# Density, column-density and momentum profiles of the trapped ideal Bose gas

**1. Beside "an ideal gas in a harmonic trap": the premises.**

The particles are identical nonrelativistic bosons of mass $m$, all in one internal state. They do not interact, either in the trap or after release. The trap is

$$V(\mathbf r)=\tfrac12 m\sum_{i=1}^3\omega_i^2x_i^2 ,$$

and $\bar\omega=(\omega_1\omega_2\omega_3)^{1/3}$. The gas is in grand canonical equilibrium at temperature $T$ and chemical potential $\mu$, with $\beta=1/k_BT$. Every particle number and profile below is an ensemble mean. The density $n$ and the momentum density $\rho$ are normalised by $\int n\,d^3r=\int\rho\,d^3p=N$, with no power of Planck's constant in the measure.

The oscillator lengths, thermal lengths, thermal wavelength and reduced level spacings are defined by

$$a_i=\sqrt{\frac{\hbar}{m\omega_i}},\quad \sigma_i=\sqrt{\frac{k_BT}{m\omega_i^2}},\quad \lambda=\sqrt{\frac{2\pi\hbar^2}{mk_BT}},\quad b_i=\beta\hbar\omega_i .$$

Substitution gives the relations that fix the prefactors below:

$$a_i^2=b_i\sigma_i^2=\frac{\lambda^2}{2\pi b_i},\qquad \sqrt{2\pi}\,\sigma_i=\frac{\lambda}{b_i}.\tag{1}$$

**2. Beside "the fugacity": which zero of energy is meant.**

The single-particle states are products $\psi_\nu=\prod_i\varphi_{\nu_i}(x_i)$ of oscillator eigenfunctions, with $\nu_i=0,1,2,\dots$ Their energies are $\varepsilon_0+\sum_i\hbar\omega_i\nu_i$, where $\varepsilon_0=\tfrac12\sum_i\hbar\omega_i$. We measure the chemical potential from the ground state and set $z=e^{\beta(\mu-\varepsilon_0)}$. The Bose–Einstein occupations are then

$$f_\nu=\frac{1}{z^{-1}e^{\sum_i b_i\nu_i}-1}=\sum_{l=1}^\infty z^l\prod_i e^{-lb_i\nu_i}.\tag{2}$$

The geometric series converges for every state when $0<z<1$. The ground state holds $N_0=z/(1-z)$ particles. A fugacity measured from the bottom of the potential would be $e^{\beta\mu}=z\,e^{(b_1+b_2+b_3)/2}$, so the two conventions coincide as the $b_i$ tend to zero.

The Bose functions are $g_\alpha(u)=\sum_{l\ge1}u^l/l^\alpha$. For $\alpha>1$ they are continuous and increasing on $0\le u\le1$, with $g_\alpha(1)=\zeta(\alpha)$.

**3. Beside "sum over the states": the sum has a closed form.**

The one-body density matrix is diagonal in the states $\psi_\nu$, so $n(\mathbf r)=\sum_\nu f_\nu|\psi_\nu(\mathbf r)|^2$. Insert (2). All terms are nonnegative, so the sum over $\nu$ may be done first, and it factorises into three one-dimensional sums. Each is given by Mehler's formula, valid for $0\le q<1$:

$$\sum_{\nu=0}^\infty q^\nu|\varphi_\nu(x)|^2=\frac{1}{\sqrt{\pi a^2(1-q^2)}}\exp\left(-\frac{x^2}{a^2}\,\frac{1-q}{1+q}\right).$$

With $q=e^{-lb_i}$ the ratio in the exponent is $\tanh(lb_i/2)$. Hence $n=\sum_l z^lK_l$, where

$$K_l(\mathbf r)=\prod_i\frac{\exp[-(x_i^2/a_i^2)\tanh(lb_i/2)]}{\sqrt{\pi a_i^2(1-e^{-2lb_i})}}.\tag{3}$$

The ground state contributes the same amount $|\psi_0|^2$ to every $K_l$, and $\sum_l z^l=N_0$. The density therefore splits as $n=n_0+n_{\rm ex}$, with

$$n_0(\mathbf r)=N_0\prod_i\frac{e^{-x_i^2/a_i^2}}{\sqrt\pi\,a_i},\qquad n_{\rm ex}=\sum_{l\ge1}z^lD_l,\tag{4}$$

where $D_l=K_l-|\psi_0|^2\ge0$ collects the excited states. The first part is the condensate profile. Its width $a_i$ is the distance at which the density falls by a factor $e$; its root-mean-square (rms) width is $a_i/\sqrt2$. Neither width depends on $N_0$ or $T$.

**4. Beside "semiclassically": what is held fixed.**

The semiclassical limit here means $b_i\to0$ at fixed frequency ratios and fixed scaled coordinates $X_i=x_i/\sigma_i$. The potential energy in thermal units, $\beta V=\tfrac12\sum_iX_i^2$, is then fixed as well. Using (1) in (3), and letting $b_i\to0$ at given $l$,

$$\lambda^3K_l=\prod_i\sqrt{\frac{2b_i}{1-e^{-2lb_i}}}\,\exp\left[-X_i^2\,\frac{\tanh(lb_i/2)}{b_i}\right]\longrightarrow\frac{e^{-l\beta V}}{l^{3/2}},$$

because the fraction under the root tends to $1/l$ and $\tanh(lb_i/2)/b_i$ tends to $l/2$. The subtracted term obeys $\lambda^3|\psi_0|^2\le\sqrt{8b_1b_2b_3}$ and vanishes, so $\lambda^3D_l$ has the same limit. Summing over $l$ with the weights $z^l$ gives the thermal cloud,

$$\boxed{n_T(\mathbf r)=\frac{1}{\lambda^3}\,g_{3/2}\!\left(z\,e^{-\beta V(\mathbf r)}\right)}\tag{5}$$

From here on the subscript $T$ marks the excited particles in this limit, and "ex" marks them at finite $b_i$.

**5. Beside "term by term": why the step survives at $z\to1$.**

However small the $b_i$ are, the series contains terms with large $lb_i$, and near $z=1$ the factor $z^l$ does not suppress them. Exchanging limit and sum therefore needs a bound that is independent of $z$ and of the $b_i$.

Let $b\le1$ be the smallest $b_i$, and let $L$ be the integer part of $1/b$, so that $Lb\ge\tfrac12$. For $l\le L$ each $lb_i$ is at most the largest frequency ratio. Each fraction $2b_i/(1-e^{-2lb_i})$ is then at most a constant times $1/l$, and

$$\lambda^3D_l\le\lambda^3K_l\le C\,l^{-3/2},$$

where $C$ depends on the frequency ratios alone.

For $l>L$ we use the gap above the ground state. Raising $l$ by one multiplies the weight of each excited state by $e^{-b}$ or less. With $u=l/L$,

$$\lambda^3D_l\le C\,L^{-3/2}e^{-(l-L)b}\le C\,l^{-3/2}\,u^{3/2}e^{-(u-1)/2}.$$

The function $u^{3/2}e^{-(u-1)/2}$ is bounded, with its maximum at $u=3$. All terms thus lie below a fixed multiple of the summable sequence $l^{-3/2}$, and dominated convergence proves (5) up to and including $z=1$. The same argument with $l^{-2}$, $l^{-3}$ and $l^{-4}$ covers the column density, the particle number and the second moments.

The subtraction of the ground state is what makes the proof work. Since $K_l\to|\psi_0|^2$ as $l\to\infty$, the unsubtracted series diverges at $z=1$.

**6. Beside "integrate along the line of sight": why the index changes.**

Each term of a Bose function of $e^{-x_i^2/2\sigma_i^2}$ is a Gaussian in $x_i$, and the integral of the $l$-th one is $\sqrt{2\pi/l}\,\sigma_i$. The extra factor $l^{-1/2}$ raises the index by one half. With (1),

$$\int_{-\infty}^\infty g_\alpha\!\left(u\,e^{-x_i^2/2\sigma_i^2}\right)dx_i=\frac{\lambda}{b_i}\,g_{\alpha+1/2}(u).\tag{6}$$

Take the line of sight along the principal axis $x_3$ and define the column density $\tilde n=\int n\,dx_3$. Equations (5) and (4) give

$$\boxed{\tilde n_T=\frac{k_BT}{\hbar\omega_3\lambda^2}\,g_2\!\left(z\,e^{-\beta V(x_1,x_2,0)}\right)}\tag{7}$$

$$\tilde n_0=\frac{N_0}{\pi a_1a_2}\exp\left(-\frac{x_1^2}{a_1^2}-\frac{x_2^2}{a_2^2}\right).\tag{8}$$

Two more applications of (6) count the thermal particles:

$$N_T=\frac{g_3(z)}{b_1b_2b_3}=\left(\frac{k_BT}{\hbar\bar\omega}\right)^3g_3(z).\tag{9}$$

**7. Beside "below $T_c$ put $z=1$": where this may be done.**

Define $k_BT_c=\hbar\bar\omega\,[N/\zeta(3)]^{1/3}$. At fixed $T/T_c$ the $b_i$ are proportional to $N^{-1/3}$, so $N\to\infty$ is the limit of comment 4. The condition $N=N_0+N_T$ becomes

$$1=\frac{N_0}{N}+\left(\frac{T}{T_c}\right)^3\frac{g_3(z)}{\zeta(3)}.$$

For $T>T_c$ the fugacity tends to the root of $g_3(z)=\zeta(3)(T_c/T)^3$. This root lies below 1, so $N_0$ stays finite and $N_0/N\to0$.

For $T<T_c$ the last term cannot exceed $(T/T_c)^3$. Then $N_0$ must grow in proportion to $N$, which forces $1-z=1/(N_0+1)\to0$ and

$$\frac{N_0}{N}=1-\left(\frac{T}{T_c}\right)^3.\tag{10}$$

We may put $z=1$ in the thermal formulas, which are continuous there. The condensate formulas take $N_0$ from (10), since $z/(1-z)$ has a pole at that point.

**8. Beside "the width of the thermal cloud": it is not $\sigma_i$.**

The $l$-th term of (5) is a Gaussian of variance $\sigma_i^2/l$ along axis $i$, and it contains a number of particles proportional to $z^l/l^3$. Averaging the variances with these weights gives

$$\langle x_i^2\rangle_T=\sigma_i^2\,\frac{g_4(z)}{g_3(z)}.\tag{11}$$

The ratio $g_4/g_3$ tends to 1 as $z\to0$, where (5) becomes the Boltzmann Gaussian. For $z>0$ it is below 1, as a comparison of the two series term by term shows. The Bose cloud is therefore narrower than the Boltzmann cloud at the same temperature. The narrowing factor is the same on all axes and cancels from ratios of widths.

**9. Beside "the momentum distribution": no second sum is needed.**

For each axis define the operator

$$Q_i(\theta_i)=x_i\cos\theta_i+\frac{p_i}{m\omega_i}\sin\theta_i .$$

This is the Heisenberg position operator of the trapped oscillator at time $\theta_i/\omega_i$. An eigenfunction $\varphi_{\nu_i}$ is stationary, so in that state $Q_i(\theta_i)$ has the same probability distribution as $x_i$, whatever the angle.

Operators of different axes commute, and $\psi_\nu$ is a product. The joint distribution of $Q_1,Q_2,Q_3$ is therefore $|\psi_\nu|^2$ even when the three angles differ. Weighting with $f_\nu$ carries this property over to the condensate and to the excited particles separately.

Choose $\theta_i=\pi/2$, so that $p_i=m\omega_iQ_i$. The change of variables has the Jacobian $(m\bar\omega)^3$, and

$$\rho(\mathbf p)=\frac{1}{(m\bar\omega)^3}\,n\!\left(\frac{p_1}{m\omega_1},\frac{p_2}{m\omega_2},\frac{p_3}{m\omega_3}\right).\tag{12}$$

The substitution turns $\tfrac12m\omega_i^2x_i^2$ into $p_i^2/2m$, so the frequencies drop out of the argument of (5):

$$\boxed{\rho_T(\mathbf p)=\frac{1}{(m\bar\omega\lambda)^3}\,g_{3/2}\!\left(z\,e^{-p^2/2mk_BT}\right)}\tag{13}$$

This is isotropic for any set of trap frequencies, and by (11) it has $\langle p_i^2\rangle_T=mk_BT\,g_4/g_3$. The same substitution in (4) gives

$$\rho_0(\mathbf p)=N_0\prod_i\frac{e^{-p_i^2/m\hbar\omega_i}}{\sqrt{\pi m\hbar\omega_i}}.\tag{14}$$

Here the frequencies remain. The rms momentum is $\sqrt{m\hbar\omega_i/2}$, and its product with the rms width $a_i/\sqrt2$ is $\hbar/2$. The condensate is broadest in momentum along the axis on which it is narrowest in space.

**10. Beside "after release": one scaling law for both components.**

Let the potential be switched off instantaneously at $t=0$, with no force acting afterwards. The momenta are conserved, and the Heisenberg positions are

$$x_i(t)=x_i+\frac{p_it}{m}=s_i\,Q_i(\theta_i),\qquad s_i=\sqrt{1+\omega_i^2t^2},$$

with $\cos\theta_i=1/s_i$ and $\sin\theta_i=\omega_it/s_i$. By comment 9, $x_i(t)$ is distributed as $s_i$ times the trapped coordinate. Therefore

$$n(\mathbf r,t)=\frac{1}{s_1s_2s_3}\,n\!\left(\frac{x_1}{s_1},\frac{x_2}{s_2},\frac{x_3}{s_3}\right),\tag{15}$$

where $n$ on the right is the trapped profile. The semiclassical limit was not used in this step: the law holds for each eigenstate, at every $t\ge0$. Integration over $x_3$ cancels $s_3$, leaving

$$\tilde n(x_1,x_2,t)=\frac{1}{s_1s_2}\,\tilde n\!\left(\frac{x_1}{s_1},\frac{x_2}{s_2}\right).$$

Both components keep their functional form, and each width along axis $i$ grows by the factor $s_i$. The rms widths are given by

$$\Delta_{0,i}^2=\frac{\hbar}{2m\omega_i}\left(1+\omega_i^2t^2\right),\qquad \Delta_{T,i}^2=\frac{g_4}{g_3}\,\frac{k_BT}{m}\left(\frac{1}{\omega_i^2}+t^2\right).\tag{16}$$

As $t\to\infty$, $s_i/t\to\omega_i$, and comparison of (15) with (12) gives $(t/m)^3\,n(\mathbf pt/m,t)\to\rho(\mathbf p)$. The expanded cloud is thus a scaled copy of the momentum distribution once $\omega_it\gg1$ on all three axes. The weakest confinement sets the time needed.

**11. Beside "the aspect ratio inverts": why equal scaling gives unequal outcomes.**

Let $\omega_1>\omega_2$, and define the aspect ratio of each component as $A=\Delta_2/\Delta_1$. The profiles (7) and (8) have elliptical contours, and $A$ is also the axis ratio of those ellipses. From (16),

$$A_0=\sqrt{\frac{\omega_1}{\omega_2}}\;\frac{s_2}{s_1},\qquad A_T=\frac{\omega_1}{\omega_2}\,\frac{s_2}{s_1}.\tag{17}$$

The common factor $s_2/s_1$ falls monotonically from 1 to $\omega_2/\omega_1$, since the time derivative of its square is $2t(\omega_2^2-\omega_1^2)/s_1^4$. To see whether either ratio passes through 1, square and subtract:

$$A_T^2-1=\frac{\omega_1^2-\omega_2^2}{\omega_2^2\,s_1^2},\qquad A_0^2-1=\frac{(\omega_1-\omega_2)(1-\omega_1\omega_2t^2)}{\omega_2\,s_1^2}.$$

The first expression is positive at every finite time and tends to zero. The thermal cloud approaches a round shape without passing through it. The second changes sign at

$$t_*=\frac{1}{\sqrt{\omega_1\omega_2}},\tag{18}$$

and $A_0$ goes on to the limit $\sqrt{\omega_2/\omega_1}=1/A_0(0)$. Of the two components (4) and (5), only the condensate inverts its aspect ratio.

The difference lies in the initial widths. Long flight multiplies each width by $\omega_it$. This cancels the frequency dependence of $\sigma_i\propto\omega_i^{-1}$, but it turns $a_i\propto\omega_i^{-1/2}$ into a width proportional to $\omega_i^{1/2}$.

**12. Beside "a narrow peak on a broad cloud": flight does not change the contrast.**

By (1) and (9), the central value of (7) can be written $N_Tg_2(z)/[2\pi\sigma_1\sigma_2\,g_3(z)]$. Dividing the central value of (8) by it, and taking the ratio of the widths (16), we find

$$\frac{\tilde n_0(0)}{\tilde n_T(0)}=\frac{N_0}{N_T}\,\frac{2g_3(z)}{g_2(z)\sqrt{b_1b_2}},\qquad \frac{\Delta_{0,i}}{\Delta_{T,i}}=\sqrt{\frac{b_i\,g_3(z)}{2g_4(z)}}.\tag{19}$$

The factors $s_i$ cancel from both ratios, so both are independent of the flight time. At fixed $T/T_c<1$ the first grows as $N^{1/3}$ and the second shrinks as $N^{-1/6}$.

**13. Beside "isotropic": what a finite level spacing leaves.**

The isotropy of (13) belongs to the limit of comment 4. At finite $b_i$ the number and momentum moments of the excited particles follow directly from (2). The geometric sums over $\nu$ give $Z_l=\prod_i(1-e^{-lb_i})^{-1}$. An eigenstate has $\langle p_i^2\rangle=m\hbar\omega_i(\nu_i+\tfrac12)$, and $\sum_\nu(2\nu+1)q^\nu=(1+q)/(1-q)^2$. Removing the ground state from each term,

$$N_{\rm ex}=\sum_{l\ge1}z^l(Z_l-1),$$

$$P_i\equiv\int p_i^2\rho_{\rm ex}\,d^3p=\frac{m\hbar\omega_i}{2}\sum_{l\ge1}z^l\left[Z_l\coth\frac{lb_i}{2}-1\right].\tag{20}$$

The terms of both series decay exponentially in $l$, even at $z=1$. By comment 10, the ratio of rms widths of the excited particles tends at long times to $\sqrt{P_2/P_1}$. Its difference from 1 measures the anisotropy that the semiclassical limit removes.

**14. Beside the result: $^{39}$K released at zero scattering length.**

Take $N$ = 200000 bosonic $^{39}$K atoms of mass 38.964 amu, in one internal state and in equilibrium at $T$ = 100 nK at the moment of release. Zero scattering length is modelled as the absence of interactions, both in the trap and in flight. The assumed trap has $\omega_1/2\pi=\omega_3/2\pi$ = 80 Hz and $\omega_2/2\pi$ = 20 Hz. All values below are those of this model.

The reduced level spacings are $b_1=b_3$ = 0.0384 and $b_2$ = 0.00960, and the thermal wavelength is 0.884 μm. The semiclassical formulas give $T_c$ = 133 nK and, from (10), a condensate fraction of 0.575. Then $1-z$ = 8.7 × 10⁻⁶, and we put $z=1$ in the thermal profiles.

The central thermal density in the trap is $\zeta(3/2)/\lambda^3$ = 3.78 × 10¹² cm$^{-3}$, against 1.77 × 10¹⁵ cm$^{-3}$ for the condensate. The thermal rms velocity is 4.38 mm/s along every axis. The condensate has 0.640 mm/s along $x_1$ and 0.320 mm/s along $x_2$.

For a flight of 40 ms the scale factors are $s_1$ = 20.1 and $s_2$ = 5.13. Equations (16) and (17) give:

| Component | Stage | $\Delta_1$ (μm) | $\Delta_2$ (μm) | $A$ |
|---|---|---|---|---|
| Condensate | in the trap | 1.27 | 2.55 | 2 |
| Condensate | after flight | 25.6 | 13.1 | 0.509 |
| Thermal cloud | in the trap | 8.72 | 34.9 | 4 |
| Thermal cloud | after flight | 176 | 179 | 1.02 |

The condensate is round in the $x_1x_2$ plane at $t_*$ = 3.98 ms. After the full flight it is elongated along $x_1$, the axis of tighter confinement, while the thermal cloud is still longer along $x_2$. The central column densities are then 5.47 × 10⁹ cm$^{-2}$ for the condensate and 5.31 × 10⁷ cm$^{-2}$ for the thermal cloud. Their ratio, 103, is the same as in the trap, in accordance with (19).

Condensate and thermal cloud are compared in the figure through their aspect ratios (17), plotted against the flight time for $\omega_1/2\pi$ = 80 Hz and $\omega_2/2\pi$ = 20 Hz. The condensate starts at $A_0$ = 2, passes through 1 at $t_*$ = 3.98 ms and tends to 0.500. The thermal cloud starts at $A_T$ = 4 and falls by the same factor $s_2/s_1$, so it approaches 1 from above and never inverts.

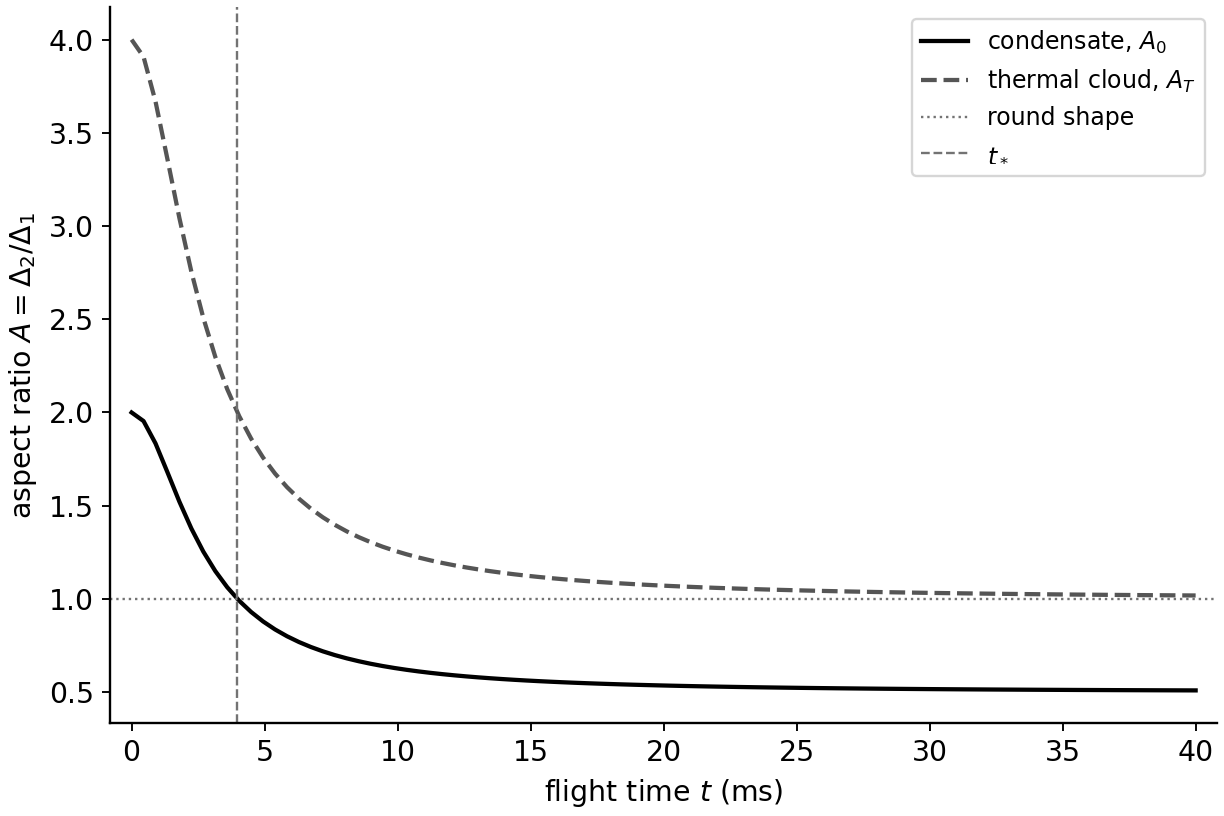

The sums of comment 13, evaluated at $z=1$, show the effect of the finite level spacing. They give 6.2 percent more excited atoms than (9), which lowers the condensate fraction to 0.549 and leaves the condensate widths and $t_*$ unchanged. The long-time aspect ratio of the excited atoms falls short of 1 by 9.2 × 10⁻⁵, whereas that of the condensate goes from 2 in the trap to 0.500.